Thermal noise of a hard-driven switching pair

Two identical MOS transistors M1 and M2 share a source node, from which a constant current I is drawn. Their gates receive the differential local-oscillator voltage

V(t) = V_G1 − V_G2 = A sin ω₀t.

Here A is the peak of the voltage between the two gates; with balanced drive each gate moves by A/2 about its mean. The output is the difference of the drain currents, I₁ − I₂. When A is much larger than the voltage needed to steer I from one transistor to the other, the channel noise of the pair gives this output the density

S₀ = 16 k T γ I/(πA).

All spectral densities are one-sided, in A²/Hz or V²/Hz, and the output density is averaged over one oscillator period. T is the temperature and γ the channel-noise coefficient, defined by a drain-current noise density 4kTγg for a transistor of transconductance g.

**Common premises**

The two channel noises are independent and white, and γ is the same constant for both transistors at every bias. Each drain current depends on its own gate-source voltage alone and follows it without delay. The source node has no capacitance, the tail current has no noise, and the gates are driven by noiseless sources of zero impedance. Noise is treated as a small perturbation of the periodic large-signal state.

Let Vm be the steering voltage: for V ≥ Vm all of I flows in M1, and for V ≤ −Vm all of it flows in M2. It is assumed that Vm < A. Outside the interval −Vm < V < Vm one transistor is off and carries no noise, while the current of the other is fixed at I by the tail source. The output noise is then zero. Noise reaches the output during the passages through this interval, two in each period.

**First derivation: gate-referred noise and a time average**

Let g₁ and g₂ be the transconductances at some instant of a passage. A small change δV of the differential gate voltage changes the currents by δI₁ and δI₂. Since the source node is common to both,

δI₁/g₁ − δI₂/g₂ = δV.

The constant tail current requires δI₂ = −δI₁. Hence δI₁ (1/g₁ + 1/g₂) = δV, and the output changes by

δ(I₁ − I₂) = 2 δI₁ = G δV, with G = 2/(1/g₁ + 1/g₂) = 2g₁g₂/(g₁ + g₂).

G is the slope of the static curve of I₁ − I₂ against V.

A drain noise current of density 4kTγg₁ is equivalent to a voltage in series with the gate of M1, of density 4kTγg₁/g₁² = 4kTγ/g₁. The same holds for M2. The difference of the two voltages adds to V. Because they are independent, their densities add:

S_V = 4kTγ (1/g₁ + 1/g₂) = 8kTγ/G.

The output density at this instant is therefore

S(t) = G² S_V = 8kTγ G(V(t)).

The noise is white with a strength that varies periodically. Its autocorrelation at time t is ½S(t) δ(τ), and averaging over t leaves a white spectrum whose density is the time average of S(t).

To average G, put θ = ω₀t. Each value of V between −A and A is crossed twice per period, and |dθ| = dV/√(A² − V²). Thus

⟨G⟩ = (1/2π) ∫₀^2π G(A sin θ) dθ = (1/π) ∫ G(V) dV/√(A² − V²),

with the last integral taken from −Vm to Vm, since G vanishes outside. In the limit Vm/A → 0 the square root tends to A throughout this interval. What remains is the integral of a slope, which equals the total change of the curve. As V goes from −Vm to Vm, I₁ − I₂ goes from −I to I, so

∫ G dV = 2I and ⟨G⟩ → 2I/(πA).

Multiplication by 8kTγ gives

S₀ = 8kTγ · 2I/(πA) = 16kTγI/(πA).

The width of the transistors affects the shape of G(V), but not the area beneath it.

The same integral bounds the average density S at finite A. Within the steering interval the square root lies between √(A² − Vm²) and A, so

S₀ ≤ S ≤ S₀/√(1 − Vm²/A²).

**Second derivation: random charge delivered at each crossing**

This route follows the noise currents through the circuit and counts the charge they deliver. It uses the square law

I_j = (β/2)(V_GSj − V_T)²,

where V_T is the threshold voltage and β is proportional to the transistor width at fixed length. During a passage the division of the tail current is described by an angle φ between 0 and π/2:

I₁ = I cos²φ, I₂ = I sin²φ.

The gate-source voltages exceed threshold by Vm cos φ and Vm sin φ, with

Vm = √(2I/β).

Their difference is V = Vm(cos φ − sin φ), which runs from Vm at φ = 0 to −Vm at φ = π/2. The transconductances are g₁ = βVm cos φ and g₂ = βVm sin φ.

Let n₁ and n₂ be the channel noise currents, and let v be the resulting fluctuation of the source node. The current fluctuations are

i₁ = n₁ − g₁v, i₂ = n₂ − g₂v, with i₁ + i₂ = 0.

The last condition gives v = (n₁ + n₂)/(g₁ + g₂), and therefore

i₁ − i₂ = 2(g₂n₁ − g₁n₂)/(g₁ + g₂) = 2(n₁ sin φ − n₂ cos φ)/(sin φ + cos φ).

The densities of n₁ and n₂ are 4kTγβVm cos φ and 4kTγβVm sin φ. Adding the two independent contributions,

S(φ) = 16kTγβVm (cos φ sin²φ + sin φ cos²φ)/(sin φ + cos φ)²
= 16kTγβVm sin φ cos φ/(sin φ + cos φ).

For Vm/A → 0, the sine is replaced by its tangent at the zero crossing, of slope magnitude Aω₀. On a falling crossing,

dt = −dV/(Aω₀) = Vm(sin φ + cos φ) dφ/(Aω₀).

Let q be the noise part of the charge ∫(I₁ − I₂)dt delivered in one passage. White noise of one-sided density S has autocorrelation ½S δ(τ), so the variance of q is

⟨q²⟩ = ½ ∫ S dt = [8kTγβVm²/(Aω₀)] ∫₀^(π/2) sin φ cos φ dφ.

The factor sin φ + cos φ has cancelled. The remaining integral is ½, and βVm² = 2I. Hence

⟨q²⟩ = 8kTγI/(Aω₀).

A rising crossing gives the same variance by exchange of the transistors.

The spectrum follows from the sequence of these charges. Over N crossings, lasting τ_N = Nπ/ω₀, the Fourier amplitude of the output noise at frequency f is X = ∫(i₁ − i₂) exp(−j2πft) dt. In ⟨|X|²⟩ the delta-shaped autocorrelation joins equal times, at which the phase factors cancel. Different crossings are uncorrelated, so ⟨|X|²⟩ = N⟨q²⟩ at every f. The one-sided density is

S₀ = 2⟨|X|²⟩/τ_N = (2ω₀/π)⟨q²⟩ = 16kTγI/(πA).

The cancellation of β has a direct reading. At balance, φ = π/4, the density is 8kTγβVm/√2. Since βVm = √(2Iβ), this peak grows as the square root of the width. The passage time 2Vm/(Aω₀) falls as the inverse square root. The area under S(t) is unchanged. The oscillator frequency also cancels: a higher ω₀ brings more crossings per second, but each delivers a proportionally smaller charge variance.

How does the noise at each point of a passage change when the transistors are widened? The plot shows the square-law density S against V for assumed β = 50, 100 and 200 mA/V², at T = 300 K with assumed values I = 1 mA and γ = 1. As β increases, the peak grows higher and the steering interval narrower, while the area under each curve stays at 16kTγI.

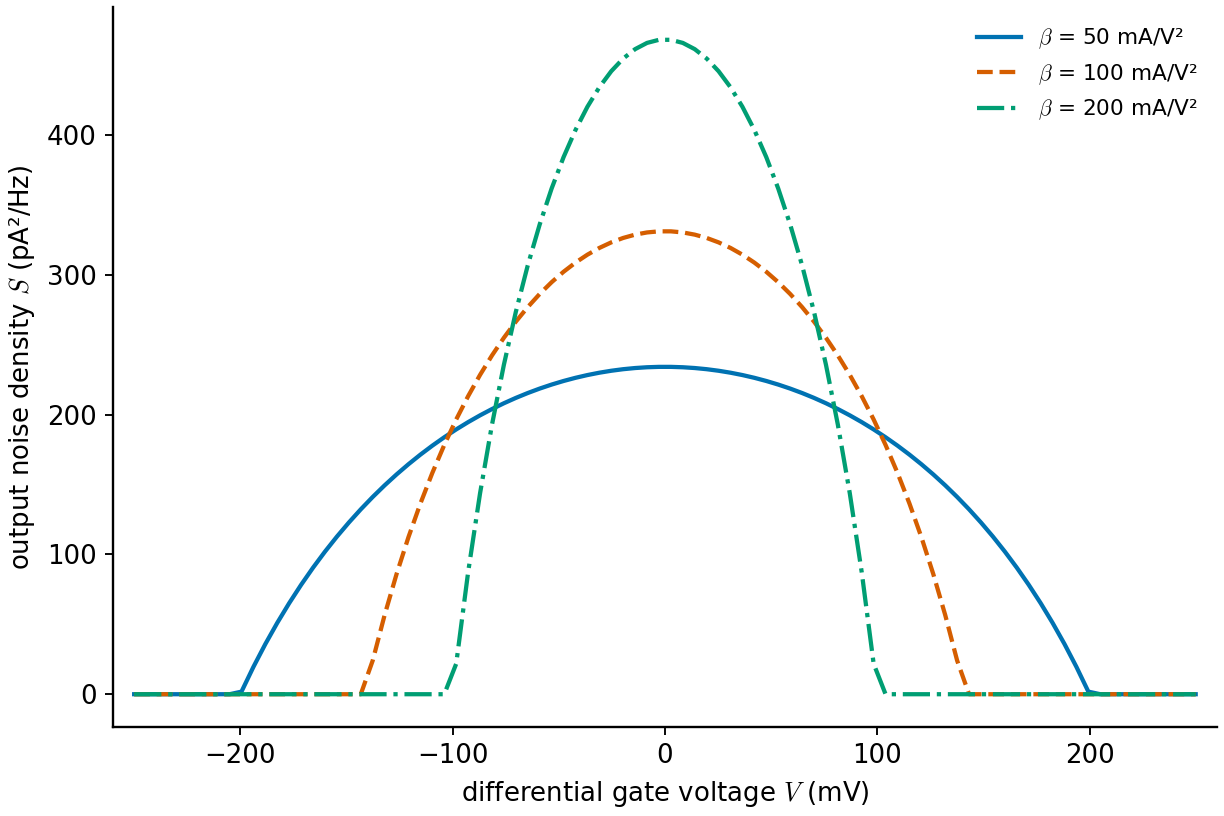

**A 60 GHz mixer with limited drive**

Consider a model CMOS pair at 300 K with f₀ = ω₀/(2π) = 60 GHz and the differential peak at its limit, A = 0.3 V. The tail current is assumed to be 1 mA and the noise coefficient is assumed to be γ = 1. Then

S₀ = 7.03 × 10⁻²³ A²/Hz,

which corresponds to an rms current of 8.39 pA in a band of 1 Hz. In the tangent approximation, the rms noise charge per crossing is 107 elementary charges.

For finite A, the square-law model also gives the dependence on width. Keeping the sine in the time average replaces dt by Vm(sin φ + cos φ)dφ/[ω₀√(A² − V²)]. With V² = Vm²(1 − sin 2φ) and ρ = Vm/A < 1,

S/S₀ = ∫₀^(π/2) sin 2φ dφ/√(1 − ρ²(1 − sin 2φ)).

Expanding the integrand to order ρ² and using ∫₀^(π/2) sin 2φ (1 − sin 2φ)dφ = 1 − π/4 gives

S/S₀ = 1 + (4 − π)ρ²/8 + terms of order ρ⁴.

The table applies the full integral to three assumed values of β, each twice the preceding one, as for successive doublings of width at fixed length and fixed I.

| β (mA/V²) | Vm (mV) | ρ | S/S₀, integral | S/S₀, to order ρ² |
|---|---|---|---|---|
| 50 | 200 | 0.667 | 1.057 | 1.048 |
| 100 | 141 | 0.471 | 1.026 | 1.024 |
| 200 | 100 | 0.333 | 1.012 | 1.012 |

Widening the transistors lowers S towards S₀, but not below it. With A, T and γ fixed, S₀ itself falls in proportion to I.

**What each route assumes**

Both routes use the common premises stated at the start, including the noise law 4kTγg with constant γ. Both reach S₀ in the limit Vm/A → 0.

The first route assumes that the static curve of I₁ − I₂ is differentiable within the steering interval and that steering is complete at ±Vm. It needs no particular current-voltage law, because the end values −I and I fix the area under G. It refers the noise to the gates, which requires both transconductances to be nonzero during the passage; the off state is treated separately. Its average keeps the full sine until the limit is taken.

The second route assumes the square law throughout the passage, with the same β and V_T for both transistors. It replaces the sine by a straight line at each crossing. It needs no gate-referred source and no theorem about the area under G: the node equation gives the noise current, and the integral over φ gives the charge. The spectrum then follows from the absence of correlation between crossings.